# Interstitial supersaturation in radiation-enhanced diffusion

**Student:** A proton beam makes interstitials at a rate proportional to its flux. Why shouldn't doubling the flux double the interstitial excess in a hot SiGe crystal?

**Lecturer:** Because each interstitial is born together with a vacancy, and vacancies remove interstitials. A stronger beam raises both the source and the population of one of the absorbers. To find the net effect we need a balance for both defects.

## Premises

**Student:** Then tell me what you are assuming before you write it.

**Lecturer:** There are five premises.

1. The crystal is an infinite, uniform medium at a fixed temperature $T$, with the alloy disorder averaged into its coefficients. It contains one kind of self-interstitial, $I$, and one kind of vacancy, $V$, with constant diffusivities $D_I$ and $D_V$.
2. The beam creates free, spatially uncorrelated pairs at a constant rate $G$ per unit volume. A pair that recombines at birth is not counted in $G$.
3. The defects are dilute, perform independent random walks, exert no forces on one another and form no clusters. An interstitial and a vacancy annihilate when they come within a distance $a$.
4. The crystal contains fixed spherical sinks of radius $R$ and number density $N_s$. They do not saturate, and they hold each defect at its equilibrium concentration at their surface.
5. Each absorber, whether a sink or a recombination partner, acts independently of the others, in a steady diffusion field that tends to the volume-averaged concentration far away.

All concentrations are numbers per unit volume. I write $n_I$ and $n_V$ for the totals, and $n_I^*$ and $n_V^*$ for their values in thermal equilibrium. The excesses and the supersaturations are

$$C_j=n_j-n_j^*,\qquad s_j=\frac{C_j}{n_j^*},\qquad j=I,V.$$

With this convention $s_j=0$ in equilibrium, and $n_j/n_j^*=1+s_j$.

## The rate coefficients

**Student:** I expected a recombination constant and a sink strength. Are those going to be extra free parameters?

**Lecturer:** Both follow from one diffusion problem. Take a sphere of radius $b$ with the concentration $n_b$ on its surface and $n_\infty$ far away. At the distance $\rho$ from its centre the steady diffusion equation and its solution are

$$\frac{1}{\rho^2}\frac{d}{d\rho}\left(\rho^2\frac{dn}{d\rho}\right)=0,\qquad n(\rho)=n_\infty-(n_\infty-n_b)\frac{b}{\rho}.$$

By Fick's law, the number of particles with diffusivity $D$ that enter the sphere per unit time is

$$J=4\pi\rho^2D\frac{dn}{d\rho}=4\pi bD\,(n_\infty-n_b).\tag{1}$$

For a sink, $b=R$ and $n_\infty-n_b=C_j$. Multiplying by $N_s$ gives a loss $D_jSC_j$ per unit volume and time, with the sink strength

$$S=4\pi RN_s.\tag{2}$$

It has the dimension of an inverse area. It is the same for both defects because premise 4 gives them the same sinks and the same capture radius.

**Student:** You can't use that sphere for recombination. The vacancy doesn't sit still.

**Lecturer:** Work with the separation of the two defects. The mean-square displacements of independent walks add, so the separation diffuses with the coefficient $D_I+D_V$. Put $b=a$, $n_b=0$ and $n_\infty=n_I$ in (1), and multiply by the number of vacancies per unit volume. The recombination rate is then $k_rn_In_V$, with

$$k_r=4\pi a\,(D_I+D_V).\tag{3}$$

**Student:** That rate isn't zero in equilibrium. With the beam off, your crystal would be destroying its thermal defects.

**Lecturer:** The reverse process, thermal creation of pairs, has to be included. I take its rate to be a property of the lattice at the temperature $T$, unaffected by the beam. Detailed balance in equilibrium then fixes it at $k_rn_I^*n_V^*$. The balances are

$$\begin{aligned}\frac{dC_I}{dt}&=G-k_r\,(n_In_V-n_I^*n_V^*)-D_ISC_I,\\ \frac{dC_V}{dt}&=G-k_r\,(n_In_V-n_I^*n_V^*)-D_VSC_V.\end{aligned}\tag{4}$$

There is no gradient term, because the averaged concentrations are uniform by premises 1 and 2. For $G=0$, the state $C_I=C_V=0$ solves both equations.

## The steady state

**Student:** The defects are created in pairs and recombine in pairs. So I set $C_I=C_V$ and solve one equation.

**Lecturer:** Subtract the two equations first. Generation and recombination cancel, and the sinks remain:

$$\frac{d}{dt}(C_I-C_V)=-S\,(D_IC_I-D_VC_V).\tag{5}$$

Suppose the excesses are equal and positive at some instant, and $D_V>D_I$. The right side is then positive: vacancies reach the sinks faster and leave a surplus of interstitials behind. In a steady state with $S>0$ the right side has to vanish, so

$$D_IC_I=D_VC_V\equiv y.\tag{6}$$

What becomes equal is the flow of the two species into the sinks, $Sy$ for each. The slower defect has the larger excess. The sinks then gain no net atoms, which agrees with our keeping their radius fixed.

**Student:** So there is a single unknown, $y$. What happens to the product of the concentrations?

**Lecturer:** Expand it, and then use (6):

$$n_In_V-n_I^*n_V^*=C_IC_V+n_V^*C_I+n_I^*C_V=\frac{y^2+(D_In_I^*+D_Vn_V^*)\,y}{D_ID_V}.$$

Define

$$K=\frac{D_ID_V}{k_r},\qquad S_{\rm th}=\frac{D_In_I^*+D_Vn_V^*}{K},\qquad S_e=S+S_{\rm th}.$$

With the time derivatives set to zero, either line of (4) becomes

$$\frac{y^2}{K}+S_e\,y=G.\tag{7}$$

The quadratic term is the recombination of excess defects with each other. The term $S_{\rm th}y$ is the recombination of excess defects with thermal ones. It is linear in $y$, so it acts as an additional sink strength. The roots are

$$y_\pm=\frac{KS_e}{2}\left[\pm\sqrt{1+\frac{4G}{KS_e^2}}-1\right].\tag{8}$$

**Student:** And you will throw away the negative root. But $y$ measures an excess, and an excess can be negative.

**Lecturer:** It can, but a total concentration cannot. For $G>0$ the square root exceeds 1, so

$$y_-<-KS_e=-KS-D_In_I^*-D_Vn_V^*.$$

That would make $D_In_I=D_In_I^*+y_-$ negative. Hence $y_+$ is the single admissible steady state, and $C_I=y_+/D_I$. Now let $\delta=S_{\rm th}/S$. When $\delta\ll1$ we replace $S_e$ by $S$, insert the definition of $K$, and obtain

$$\boxed{\,C_I=\frac{D_VS}{2k_r}\left[\sqrt{1+\frac{4k_rG}{D_ID_VS^2}}-1\right]\,}\tag{9}$$

The vacancy excess is $C_V=(D_I/D_V)\,C_I$, and the interstitial supersaturation is $s_I=C_I/n_I^*$. If $\delta$ is not small, (9) holds with $S_e$ in place of $S$.

**Student:** You dropped a term inside a square root, and then subtracted 1 from the root. How do I know the subtraction doesn't magnify the error?

**Lecturer:** We can bound it. Let $Y(\sigma)$ be the positive root of $Y^2/K+\sigma Y=G$ for any sink strength $\sigma>0$. Differentiating at fixed $G$ and $K$ gives $(2Y/K+\sigma)\,dY=-Y\,d\sigma$, or

$$\frac{d\ln Y}{d\ln\sigma}=-\frac{\sigma}{\sigma+2Y/K}.$$

This lies between $-1$ and $0$. Integrate it over $\ln\sigma$ from $\sigma=S$ to $\sigma=S(1+\delta)$:

$$\frac{1}{1+\delta}<\frac{Y(S_e)}{Y(S)}<1.\tag{10}$$

So (9) overestimates the excess by a fraction smaller than $\delta$, whatever the value of $G$. From here on I take $\delta\ll1$ and write $y=Y(S)$, unless I say otherwise.

## From the linear law to the square-root law

**Student:** I still can't see the dependence on the beam in (9).

**Lecturer:** Introduce a characteristic generation rate and two dimensionless numbers,

$$G_\times=KS^2=\frac{D_ID_VS^2}{k_r},\qquad g=\frac{G}{G_\times},\qquad u=\sqrt{1+4g}.$$

Then $y=KS(u-1)/2$. Since $(u-1)(u+1)=4g$, this is also

$$y=\frac{G}{S}\,p,\qquad p=\frac{2}{1+u}.\tag{11}$$

The factor $p=Sy/G$ is the fraction of the generated defects that end at sinks. The rest recombine. The two fractions are equal at $u=3$, that is, at $G=2G_\times$.

For $g\ll1$, the expansion $u=1+2g-2g^2+\dots$ gives $p=1-g+\dots$, so

$$C_I=\frac{G}{D_IS}\,(1-g+\dots).\tag{12}$$

The leading term is the generation rate times the lifetime $1/(D_IS)$ of an interstitial against capture by sinks. This is the regime in which doubling the flux doubles the excess.

For $g\gg1$, take $2\sqrt g$ out of the bracket, so that $y=\sqrt{KG}\,\bigl[\sqrt{1+1/(4g)}-1/(2\sqrt g)\bigr]$. Then

$$C_I=\sqrt{\frac{D_VG}{D_Ik_r}}\left(1-\frac{1}{2\sqrt g}+\dots\right).\tag{13}$$

Here recombination carries the loss. Its rate is proportional to the product of two excesses that are proportional to each other, so each grows as $\sqrt G$.

**Student:** Then I can use the linear law below $G_\times$ and the square-root law above it.

**Lecturer:** The two leading terms, $y=G/S$ and $y=\sqrt{KG}$, do cross at $G=G_\times$. But each of the positive terms in $y^2/K+Sy=G$ is smaller than $G$, so both lie above the true $y$. At the crossing, the true value is $2/(1+\sqrt5)$ of either.

To follow the change of law, define the local exponent $m=d\ln C_I/d\ln G$. Differentiating the quadratic gives $dG=(2y/K+S)\,dy$. With $G/y=y/K+S$ and $2y/K=S(u-1)$,

$$m=\frac{y/K+S}{2y/K+S}=\frac12\left(1+\frac1u\right).\tag{14}$$

As $G$ rises from zero, $u$ rises from 1 without bound, so $m$ falls continuously from 1 towards $1/2$.

## Stability and relaxation

**Student:** Something is wrong with (13). The sink strength has vanished from the leading term, so that term ought to hold without sinks. But for $S=0$, equation (5) says that $C_I-C_V$ keeps its initial value of zero. That contradicts $D_IC_I=D_VC_V$ whenever the diffusivities differ.

**Lecturer:** You are taking $S\to0$ before $t\to\infty$, and I took them in the other order. To see why the order matters, find how fast the steady state is approached. Keep the thermal terms, and displace the two excesses by a small vector $\mathbf x$. To first order, (4) gives

$$\frac{d\mathbf x}{dt}=-M\mathbf x,\qquad M=\begin{pmatrix}D_IS+k_rn_V&k_rn_I\\ k_rn_V&D_VS+k_rn_I\end{pmatrix},$$

where $n_I$ and $n_V$ are the steady totals. The trace and determinant of $M$ are

$$\Theta=(D_I+D_V)S+k_r(n_I+n_V),$$

$$\Delta=D_ID_VS^2+k_rS\,(D_In_I+D_Vn_V),$$

and its eigenvalues are

$$\lambda_\pm=\tfrac12\left(\Theta\pm\sqrt{\Theta^2-4\Delta}\right).\tag{15}$$

They are real, because $\Theta^2-4\Delta=(M_{11}-M_{22})^2+4k_r^2n_In_V$ is positive. They are positive for $S>0$, because both their sum $\Theta$ and their product $\Delta$ are positive. The steady state is therefore stable against small disturbances, and the slower one decays with the time constant $\tau=1/\lambda_-$.

Since $\lambda_+\ge\Theta/2$, we have $\lambda_-=\Delta/\lambda_+\le2\Delta/\Theta$. Now let $S\to0$. The concentrations stay bounded, because (7) gives $y<\sqrt{KG}$. Thus $\Delta\to0$, while $\Theta$ stays above $k_r(n_I^*+n_V^*)$, and $\tau$ diverges.

**Student:** So weak sinks still impose (6), but the weaker they get, the longer I have to wait.

**Lecturer:** Yes, in that limit. Equation (9) describes a crystal that satisfies premises 1 to 5, has $S>0$ and $\delta\ll1$, and has been irradiated at constant $G$ until the transient has died away. Its last stage decays on the scale $\tau$.

## From supersaturation to enhanced diffusion

**Student:** We still haven't diffused any dopant.

**Lecturer:** That takes one more premise. Let a dopant $A$ be present as a trace that leaves (4) unchanged. Let it move by an interstitial mechanism and a vacancy mechanism, each contributing in proportion to the total concentration of its defect. If $D_A^*$ is the equilibrium diffusivity and $f$ is the share of the interstitial mechanism in equilibrium, then

$$\frac{D_A}{D_A^*}=f\,\frac{n_I}{n_I^*}+(1-f)\,\frac{n_V}{n_V^*}=1+fs_I+(1-f)s_V.$$

Using (6),

$$\frac{D_A}{D_A^*}=1+y\left[\frac{f}{D_In_I^*}+\frac{1-f}{D_Vn_V^*}\right].\tag{16}$$

The bracket does not depend on the beam, so the added diffusivity $D_A-D_A^*$ has the same exponent $m$ as $C_I$.

**Student:** If the flows of the two defects are equal, why single out the interstitial supersaturation?

**Lecturer:** Because each supersaturation is measured against its own equilibrium. From (6),

$$\frac{s_I}{s_V}=\frac{D_Vn_V^*}{D_In_I^*}.\tag{17}$$

The defect with the smaller equilibrium product $D_jn_j^*$ has the larger supersaturation, at any flux. In a crystal where vacancies carry the larger product, the beam enhances the interstitial mechanism by the larger factor.

**Student:** And since the beam supplies the defects, I suppose $y$ doesn't depend on temperature.

**Lecturer:** That is true of the linear limit, $y=G/S$. For the general case, take $D_j=D_0e^{-\beta E_j}$, with $\beta=1/(k_BT)$, a common prefactor $D_0$ and migration energies $E_j$. Hold $G$, $S$ and $a$ fixed. Temperature then enters $y$ through

$$\frac1K=4\pi a\left(\frac1{D_I}+\frac1{D_V}\right).$$

Differentiating the quadratic with respect to $K$ gives

$$\frac{\partial\ln y}{\partial\ln K}=\frac{y/K}{2y/K+S}=1-m.$$

By the chain rule, the apparent activation energy of $y$ is

$$E_y=-\frac{d\ln y}{d\beta}=(1-m)\,\frac{D_VE_I+D_IE_V}{D_I+D_V}.\tag{18}$$

It vanishes in the linear limit. In the square-root limit it is half of a mean migration energy in which the slower defect has the greater weight.

## A numerical illustration

**Student:** Give me a case with numbers. Which regime is a proton-irradiated alloy in?

**Lecturer:** Take a model SiGe crystal held at 600 °C under a proton flux $\phi$ of 10¹³ cm$^{-2}$ s$^{-1}$. Let each proton leave $\nu$ free pairs per unit length of its path, so that $G=\nu\phi$. Write the equilibrium concentrations as $n_j^*=N_0e^{-\beta F_j}$, with a site density $N_0$ and formation free energies $F_j$. Every entry in this table is an assumed parameter, so the results belong to the model and not to any particular alloy.

| Assumed parameter | Value |
|---|---|
| Pair yield $\nu$ | 1000 cm$^{-1}$ |
| Diffusion prefactor $D_0$ | 0.001 cm$^2$ s$^{-1}$ |
| Migration energies $E_I$, $E_V$ | 0.9 eV, 0.7 eV |
| Site density $N_0$ | 5 × 10²² cm$^{-3}$ |
| Formation free energies $F_I$, $F_V$ | 2.5 eV, 2.4 eV |
| Recombination radius $a$ | 0.5 nm |
| Sink radius $R$ | 5 nm |
| Sink density $N_s$ | 10¹⁴ cm$^{-3}$ |
| Interstitial share $f$ of the dopant | 0.5 |

At this temperature $k_BT$ is 0.0752 eV. The diffusivities are $D_I=$ 6.39 × 10⁻⁹ cm$^2$ s$^{-1}$ and $D_V=$ 9.11 × 10⁻⁸ cm$^2$ s$^{-1}$. The equilibrium concentrations are $n_I^*=$ 1.86 × 10⁸ cm$^{-3}$ and $n_V^*=$ 7.02 × 10⁸ cm$^{-3}$. Equations (2) and (3) give $S=$ 6.28 × 10⁸ cm$^{-2}$ and $k_r=$ 6.13 × 10⁻¹⁴ cm$^3$ s$^{-1}$.

**Student:** Check $\delta$ before you use (9).

**Lecturer:** It is 1.1 × 10⁻⁵, and by (10) that bounds the relative error from dropping the thermal term. The generation rate is $G=$ 1.00 × 10¹⁶ cm$^{-3}$ s$^{-1}$, and the crossover lies at $G_\times=$ 3.75 × 10¹⁵ cm$^{-3}$ s$^{-1}$, which corresponds to a flux of 3.75 × 10¹² cm$^{-2}$ s$^{-1}$. Thus $g=$ 2.67, and the crystal is between the two limits.

Equation (9) gives $C_I=$ 1.13 × 10¹⁵ cm$^{-3}$, and (6) gives $C_V=$ 7.91 × 10¹³ cm$^{-3}$. The excess interstitials amount to 2.3 × 10⁻⁸ per site, so they are dilute. The leading term of (12) would overestimate $C_I$ by a factor of 2.21, and that of (13) by a factor of 1.35. The relaxation time from (15) is 0.16 s, and the activation energy from (18) is 0.31 eV.

The supersaturations are $s_I=$ 6.07 × 10⁶ and $s_V=$ 1.13 × 10⁵. The interstitial one is the larger, by the factor 53.9 that (17) requires. By (16), the model dopant diffuses 3.09 × 10⁶ times as fast as in equilibrium.

Compare the excess $C_I$ from (9) with the leading terms of (12) and (13), plotted against the flux at 600 °C with the assumed parameters held fixed. The full result follows the linear law at low flux and bends over to the square-root law at high flux, staying below both. The two laws cross at $G=G_\times$, a flux of 3.75 × 10¹² cm$^{-2}$ s$^{-1}$, where the excess is only 0.62 of what either predicts.

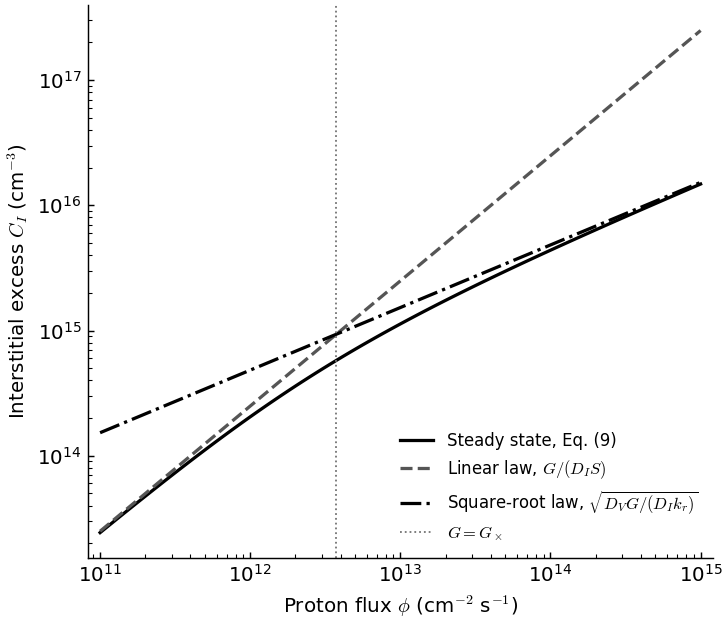

With the other parameters unchanged, the flux carries the model through the crossover:

| $\phi$ (cm$^{-2}$ s$^{-1}$) | $g$ | $C_I$ (cm$^{-3}$) | $s_I$ | Sink fraction $p$ | Exponent $m$ |
|---|---|---|---|---|---|
| 10¹¹ | 0.0267 | 2.43 × 10¹³ | 1.31 × 10⁵ | 0.975 | 0.975 |
| 10¹² | 0.267 | 2.04 × 10¹⁴ | 1.10 × 10⁶ | 0.820 | 0.848 |
| 10¹³ | 2.67 | 1.13 × 10¹⁵ | 6.07 × 10⁶ | 0.453 | 0.646 |
| 10¹⁴ | 26.7 | 4.38 × 10¹⁵ | 2.36 × 10⁷ | 0.176 | 0.548 |

**Student:** Then what happens if I double the flux, starting from 10¹³ cm$^{-2}$ s$^{-1}$?

**Lecturer:** The fraction of the defects that recombine rises from 0.55 to 0.65. The interstitial excess, and with it the supersaturation, grows by a factor of 1.54, which lies between $\sqrt2$ and 2.